# Peak, valley and average of a two-contact channel

**Ngozi:** Two experiments, then. One tunes a single channel through its interference peak and valley. The other measures many channels in parallel, their lengths spread evenly over one phase period, and gives the average transmission per channel. I say the results are unrelated: in (a), three calculated contact pairs share one average, yet their peaks differ widely.

**Tomás:** I say the peak and valley together fix the average.

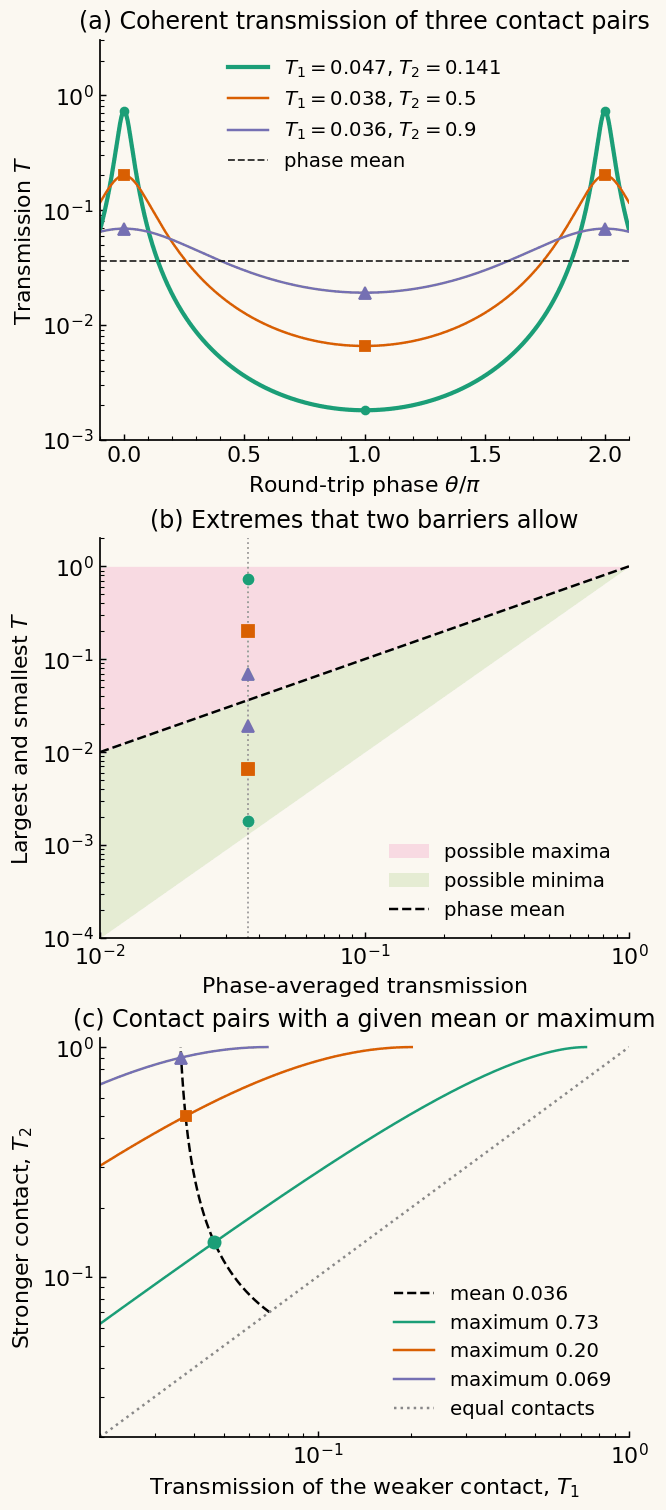

**Ngozi:** From two points of a whole curve?

**Tomás:** Follow the dotted vertical line in (b). Compare how far each colour's upper and lower symbols lie from the dashed line.

**Ngozi:** The same distance, for all three colours. On a logarithmic axis, that means equal factors.

**Tomás:** So the average is the geometric mean of the extremes:

$$\langle T\rangle=\sqrt{T_{\max}T_{\min}}$$

If a fraction $\rho$ of the wave amplitude survives one round trip between the contacts, the peak is the average times $(1+\rho)/(1-\rho)$, and the valley is the average divided by it.

**Ngozi:** Then I can predict. If the array gives 0.036 and one of its channels peaks at 0.5, its valley should be $0.036^2/0.5\approx0.0026$.

**Tomás:** Yes, for one coherent mode and lossless contacts that are identical in every channel.